# Threshold selectivity leak from the spread of ion energies

In the removal step of an atomic layer etch I want the ions to clear a modified layer from the target while a neighbouring stop film stays in place. I put the mean ion energy below the threshold of the stop film and calculate what that film still loses to the ions in the upper tail of the energy distribution. I call the mean number of stop-film atoms removed per incident ion the leak yield.

## Premises and conventions

**P1. Ions.** One ion species arrives at normal incidence on a flat surface. The impact energy $E$ has a Gaussian distribution with mean $E_0>0$ and standard deviation $s>0$:

$$p(E)=\frac{1}{s}\,f\!\left(\frac{E-E_0}{s}\right),\qquad f(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}}. \tag{1}$$

By "spread" I mean $s$; the full width at half maximum is $2\sqrt{2\ln 2}\,s$. I treat $E_0$ and $s$ as independent settings of the bias. I normalise $p$ on the whole real line and derive the effect of restricting it to positive energies in Step 6.

**P2. Stop film.** The yield, in atoms per ion, is linear above a threshold $E_t>0$:

$$Y(E)=\begin{cases}0, & E\le E_t,\\ c\,(E-E_t), & E>E_t.\end{cases} \tag{2}$$

The slope $c>0$ has the dimension of an inverse energy. Both $c$ and $E_t$ stay constant during the exposure, and the film has no other loss channel.

**P3. Independent impacts.** The removal caused by an ion depends on its own energy and not on earlier impacts on the stop film, so the contributions of the ions add.

**P4. Target.** At the start of the removal step the target carries a modified layer of $N_m$ atoms per unit area. Where this layer is still present, its yield has the form (2) with slope $c_m>0$ and threshold $E_m$, where $0<E_m<E_t$. I count the atoms of this layer as the useful removal. Target and stop film receive the same ions throughout the step.

I write the upper tail of the normal density and the dimensionless margin below threshold as

$$Q(z)=\int_z^\infty f(x)\,dx,\qquad z=\frac{E_t-E_0}{s}.$$

Thus $Q(z)=\tfrac12\operatorname{erfc}(z/\sqrt2)$, and $z>0$ means that the mean energy lies below the threshold. The definitions give $f'(x)=-xf(x)$ and $Q'(z)=-f(z)$. Because $f$ is even and normalised, $Q(-z)=1-Q(z)$.

## Step 1. Averaging the yield

By P3 the leak yield is the average of (2) over (1). Energies below the threshold contribute nothing, so

$$\bar Y=c\int_{E_t}^\infty (E-E_t)\,p(E)\,dE.$$

I substitute $x=(E-E_0)/s$. Then $p(E)\,dE=f(x)\,dx$, the lower limit becomes $z$, and $E-E_t=s(x-z)$. This gives

$$\bar Y=c\,s\,L(z),\qquad L(z)=\int_z^\infty (x-z)\,f(x)\,dx. \tag{3}$$

I split $L$ into two integrals. The first follows from $xf=-f'$ and from the vanishing of $f$ at infinity; the second is the definition of $Q$:

$$\int_z^\infty x f(x)\,dx=f(z),\qquad z\int_z^\infty f(x)\,dx=zQ(z).$$

Subtracting the second from the first, I obtain the leak yield:

$$\boxed{\;\bar Y=c\,s\,\bigl[f(z)-z\,Q(z)\bigr]\;} \tag{4}$$

No step used the sign of $z$, so (4) holds for a mean energy on either side of the threshold. The integrand in (3) is positive for $x>z$, so the leak is positive at every finite margin. With the mean energy at the threshold it equals $cs/\sqrt{2\pi}$.

## Step 2. How many ions leak, and with what energy

The fraction of ions above the threshold is $Q(z)$. Their mean excess energy is the integral of $(E-E_t)\,p(E)$ over that range, divided by this fraction. I call it $s\mu(z)$, so that

$$\mu(z)=\frac{L(z)}{Q(z)},\qquad \bar Y=c\times Q(z)\times s\mu(z). \tag{5}$$

To see how the two factors depend on the margin, I measure the energy from the threshold by putting $x=z+t$. Expanding the square gives $f(z+t)=f(z)\,e^{-zt-t^2/2}$. I define

$$I_k(z)=\int_0^\infty t^k\,e^{-zt-t^2/2}\,dt,\qquad k=0,1,2,$$

and find

$$Q=f\,I_0,\qquad L=f\,I_1,\qquad \mu=\frac{I_1}{I_0}. \tag{6}$$

The Gaussian factor makes these integrals converge uniformly on every bounded interval of $z$. I may therefore differentiate under the integral sign, which gives $I_0'=-I_1$ and $I_1'=-I_2$. The quotient rule then yields

$$\mu'(z)=-\left[\frac{I_2}{I_0}-\left(\frac{I_1}{I_0}\right)^2\right]<0. \tag{7}$$

The bracket is the variance of $t$ under the positive weight $e^{-zt-t^2/2}$ on $t>0$, and this is why it is positive. Raising the margin at fixed spread thus lowers both the number of leaking ions and their mean excess energy.

## Step 3. The limit of a large margin

For $z>0$ I bound $I_1$ by bounding its Gaussian factor. Taylor's theorem with the Lagrange remainder gives $1-v<e^{-v}<1-v+v^2/2$ for $v>0$. With $v=t^2/2$ this reads

$$1-\frac{t^2}{2}<e^{-t^2/2}<1-\frac{t^2}{2}+\frac{t^4}{8}.$$

I multiply by the positive function $t\,e^{-zt}$ and integrate term by term, using $\int_0^\infty t^k e^{-zt}\,dt=k!/z^{k+1}$. The terms $t$, $t^3/2$ and $t^5/8$ give $1/z^2$, $3/z^4$ and $15/z^6$. Hence

$$\frac{f(z)}{z^2}\left(1-\frac{3}{z^2}\right)<L(z)<\frac{f(z)}{z^2}\left(1-\frac{3}{z^2}+\frac{15}{z^4}\right). \tag{8}$$

Both brackets tend to 1 as $z$ grows, so the leak approaches the leading form

$$\boxed{\;\bar Y\sim\bar Y_\infty=\frac{c\,s\,f(z)}{z^2}=\frac{c\,s^3}{\sqrt{2\pi}\,(E_t-E_0)^2}\exp\!\left[-\frac{(E_t-E_0)^2}{2s^2}\right]\;} \tag{9}$$

in the sense that $\bar Y/\bar Y_\infty\to1$ for $z\to\infty$. The simpler inequality $e^{-t^2/2}<1$ gives $I_1<1/z^2$. Combining this with the lower bound in (8), I have for every $z>0$

$$1-\frac{3}{z^2}<\frac{\bar Y}{\bar Y_\infty}<1. \tag{10}$$

The leading form is therefore an upper bound on the leak. It vanishes as $s\to0$ at fixed $E_0<E_t$, so the whole leak is due to the spread.

The same inequalities applied to $I_0$ give $1/z-1/z^3<I_0<1/z$. By (6), $Q\sim f/z$ and $\mu\sim1/z$. In the product (5), one power of $1/z$ in the leading form comes from the fraction of ions above threshold, and the other from their mean excess energy, which approaches $s/z$.

## Step 4. Sensitivity to mean energy and spread

Differentiating $L=f-zQ$, I get

$$L'(z)=-zf-Q+zf=-Q(z). \tag{11}$$

The margin depends on the bias settings through $\partial z/\partial E_0=-1/s$ and $\partial z/\partial s=-z/s$. The chain rule applied to (3) gives

$$\frac{\partial\bar Y}{\partial E_0}=c\,Q(z),\qquad \frac{\partial\bar Y}{\partial s}=c\,\bigl[L+zQ\bigr]=c\,f(z). \tag{12}$$

Both derivatives are positive, so the leak grows with the mean energy and with the spread. Dividing by $\bar Y$ gives the relative sensitivities:

$$\frac{\partial\ln\bar Y}{\partial E_0}=\frac{1}{s\mu(z)},\qquad \frac{\partial\ln\bar Y}{\partial\ln s}=\frac{f(z)}{L(z)}=\frac{1}{I_1(z)}. \tag{13}$$

The mean excess energy $s\mu$ is thus also the local energy scale on which the leak changes by a factor $e$. For $z>0$ the bound $I_1<1/z^2$ shows that the logarithmic sensitivity to the spread exceeds $z^2$.

## Step 5. Selectivity per cycle

I measure the window between the two thresholds in units of the spread, $w=(E_t-E_m)/s>0$. The margin of the modified layer is then $(E_m-E_0)/s=z-w$. Since (4) holds for either sign of the margin, the mean yield of that layer is

$$\bar Y_m=c_m\,s\,L(z-w). \tag{14}$$

The symmetries of $f$ and $Q$ give $L(-x)=f(x)+x[1-Q(x)]=x+L(x)$. I can therefore also write $\bar Y_m=c_m(E_0-E_m)+c_m s L(w-z)$. For $E_0>E_m$ the first term is the yield of a beam without spread, and the second is a positive addition of the same form as the leak.

Let $\theta$ be the fraction of the target still covered by the modified layer, and $\Phi$ the ion fluence, in ions per unit area. A fluence $d\Phi$ removes $\bar Y_m\theta\,d\Phi$ atoms per unit area, so

$$N_m\frac{d\theta}{d\Phi}=-\bar Y_m\,\theta,\qquad \theta=\exp\!\left(-\frac{\bar Y_m\Phi}{N_m}\right),$$

where I used $\theta=1$ at the start. I end the step when $\theta$ has fallen to a chosen residue $\varepsilon$, with $0<\varepsilon<1$. The fluence needed is

$$\Phi_\varepsilon=\frac{N_m\ln(1/\varepsilon)}{\bar Y_m}. \tag{15}$$

During this step the target loses $(1-\varepsilon)N_m$ atoms of modified layer per unit area, and the stop film loses $\bar Y\Phi_\varepsilon$. For a stop film of atomic number density $n$, the mean thickness lost per cycle is $d=\bar Y\Phi_\varepsilon/n$. I define the selectivity $S$ as the ratio of the two atom counts, target over stop film. Inserting (3), (14) and (15) gives

$$S=\frac{1-\varepsilon}{\ln(1/\varepsilon)}\;\frac{c_m}{c}\;\frac{L(z-w)}{L(z)}. \tag{16}$$

This is finite for every $s>0$, because $L(z)>0$. From (5) and (11), $d\ln L/dz=-1/\mu$, so at fixed $w$

$$\frac{d\ln S}{dz}=\frac{1}{\mu(z)}-\frac{1}{\mu(z-w)}>0. \tag{17}$$

The sign follows from (7), which makes $\mu(z)$ smaller than $\mu(z-w)$. Lowering $E_0$ at fixed spread therefore raises the selectivity strictly, and a required selectivity is met with equality at no more than one mean energy. By (12) applied to the modified layer, lowering $E_0$ also lowers $\bar Y_m$, so by (15) the gain in selectivity costs fluence.

## Step 6. Restriction to positive energies

The Gaussian (1) puts a weight $Q(E_0/s)$ at negative energies. Removing that part and renormalising divides $p(E)$ by $1-Q(E_0/s)$ for $E>0$. Both thresholds are positive, so both mean yields are divided by this same factor, and the fluence (15) is multiplied by it. The factor cancels in the loss per cycle $d$ and in the selectivity $S$.

The range of validity is now set by the premises used. Equation (4) and the sensitivities rest on P1 to P3 and hold for any real $z$. The bounds (8) and (10) require $z>0$ in addition. The fluence and the selectivity also require P4.

## Numerical illustration: tailored-waveform bias on a model nitride

I represent a tailored-waveform bias by the distribution (1) with spread $s$ = 3 eV and mean $E_0$ = 34 eV, and I stop the step at a residue $\varepsilon$ = 0.01. A model nitride stands in for the Si₃N₄ stop film. All film parameters in the following table are assumed, so the results belong to this model.

| Assumed parameter | Model nitride stop film | Modified target layer |
|---|---|---|
| Threshold (eV) | 40 | 28 |
| Yield slope (atoms per ion per eV) | 0.005 | 0.02 |
| Number density (cm⁻³) | 10²³ | not used |
| Atoms per area (cm⁻²) | not used | 10¹⁵ |

The margin is $z$ = 2.0 and the window is $w$ = 4.0. The normal functions take the values $f(z)$ = 0.05399 and $Q(z)$ = 0.02275, which give $L(z)$ = 0.00849. By (4) the leak yield is $\bar Y$ = 1.27 × 10⁻⁴ atoms per ion. It is carried by the 2.28% of the ions that lie above threshold, with a mean excess energy of 1.12 eV.

The leading form (9) gives 2.02 × 10⁻⁴ atoms per ion, which is larger by a factor of 1.59, in agreement with (10). The logarithmic sensitivity to the spread is 6.36. Halving the spread at the same mean energy divides the leak yield (4) by 2400.

The leak yield (4) of the model nitride is plotted on a logarithmic axis against the mean energy for spreads of 2, 3 and 4 eV, with $E_t$ = 40 eV and $c$ = 0.005 atoms per ion per eV held fixed. The curves fan out as $E_0$ falls, so the spread matters more the further the mean energy lies below the threshold. The leading form (9), drawn for $s$ = 3 eV, stays above the full result, approaching it at large margin and overestimating it strongly near the threshold.

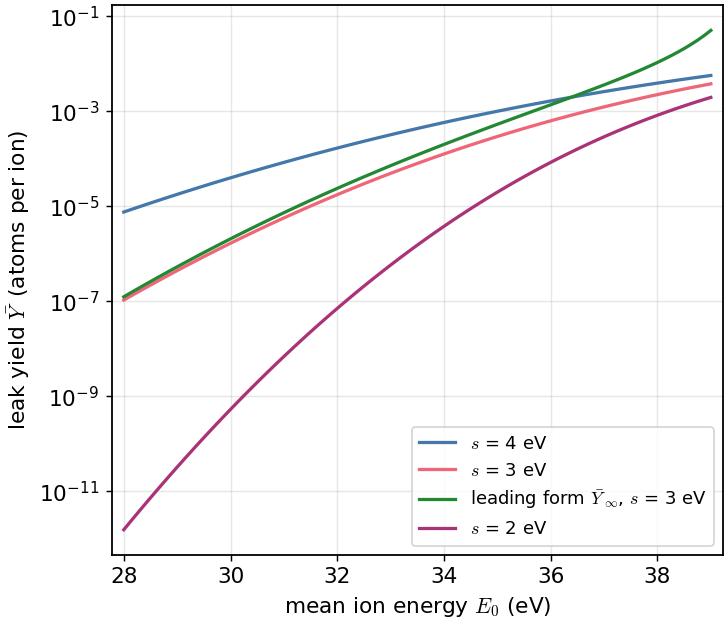

The modified layer has the mean yield $\bar Y_m$ = 0.121 atoms per ion, so the step needs a fluence of 3.82 × 10¹⁶ cm⁻². The stop film then loses a mean thickness of 4.87 × 10⁻⁴ nm per cycle, and the selectivity is $S$ = 203. Varying the mean energy at the same spread gives:

| $E_0$ (eV) | $z$ | $\bar Y$ (atoms per ion) | $\bar Y_\infty/\bar Y$ | $\Phi_\varepsilon$ (cm⁻²) | $S$ |
|---|---|---|---|---|---|
| 37 | 1.0 | 0.00125 | 2.90 | 2.56 × 10¹⁶ | 31.0 |
| 34 | 2.0 | 1.27 × 10⁻⁴ | 1.59 | 3.82 × 10¹⁶ | 203 |
| 31 | 3.0 | 5.73 × 10⁻⁶ | 1.29 | 7.08 × 10¹⁶ | 2440 |
| 28 | 4.0 | 1.07 × 10⁻⁷ | 1.17 | 1.92 × 10¹⁷ | 4.80 × 10⁴ |

The weight at negative energies is largest in the last row, where it is 5.1 × 10⁻²¹, so the renormalisation of Step 6 changes no printed figure.

For a required selectivity of 1000, I solve (16) for the margin and find $z$ = 2.67, which is the single solution by (17). With a spread of 3 eV, the mean ion energy must therefore be at most 32.0 eV, at least 8.00 eV below the threshold of the model nitride. At that limit the step needs 1.46 times the fluence it needs at 34 eV.